# Scattering time and optical loss

Light passing through lightly doped silicon shakes the conduction electrons, and collisions turn some of that motion into heat. The mobility, measured with a steady field, gives a scattering time $\tau$. Does this dc time also fix the optical loss? Panel (a) shows a classical electron driven at angular frequency $\omega$, with acceleration amplitude $a$ and one constant $\tau$. Panel (b) shows a simple model in which faster electrons scatter more often.

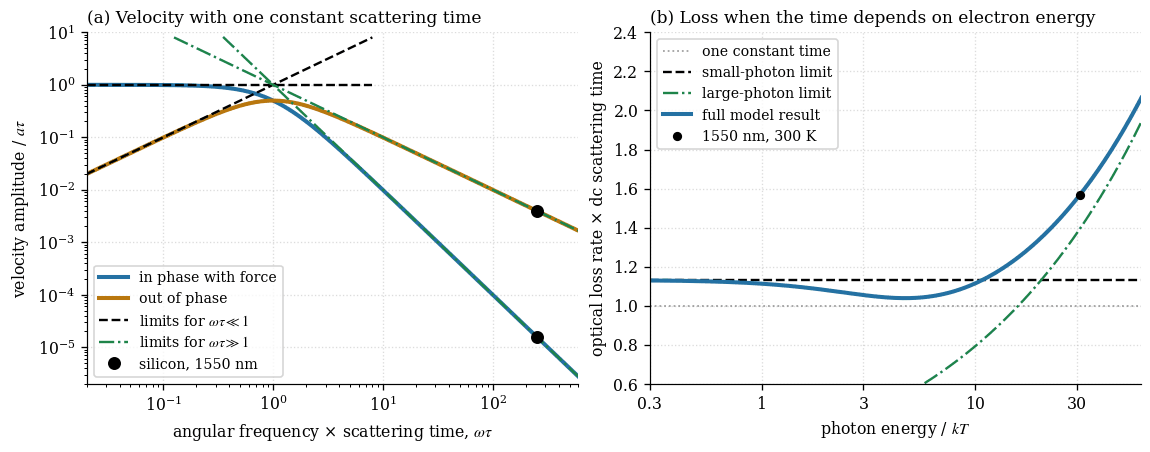

**Two parts of the velocity.** In (a), start where the blue and orange curves cross. To the left, the velocity mostly follows the force; to the right, it mostly lags by a quarter cycle. At the black dots, the vertical gap is about 2.4 decades, so the lagging part is some 250 times larger. That ratio is $\omega\tau$ itself.

**The part that absorbs.** Averaged over a cycle, only the in-phase velocity takes energy from the light. On the right, the blue curve falls two decades for each decade in $\omega\tau$. Its height is the velocity divided by $a\tau$, so

$$v_{\text{in}} \approx \frac{a\tau}{(\omega\tau)^2}=\frac{a}{\omega^2\tau}.$$

At large $\omega\tau$, optical loss therefore measures the collision *rate*, $1/\tau$.

**Many scattering times.** Panel (b) assumes scattering weak enough for $\omega\tau\gg1$ all along the curve, so loss averages rates, whereas dc drift averages times. A height of 1 means that the dc time predicts the loss correctly. The blue curve already starts above 1 at the left edge, where photons are small compared with the thermal energy $kT$, because the two averages are not reciprocals.

**Large photons.** An electron that absorbs a large photon ends at high energy, where this model scatters it faster. Hence the climb on the right. Read the height of the black dot and divide 250 by it: you should get about 160, the ratio of $\omega$ to the optical loss rate.

The electrons still move almost freely, but the dc time alone no longer gives their loss. Real silicon has further scattering processes that this model omits, so the dot's height should not be used to predict measured absorption.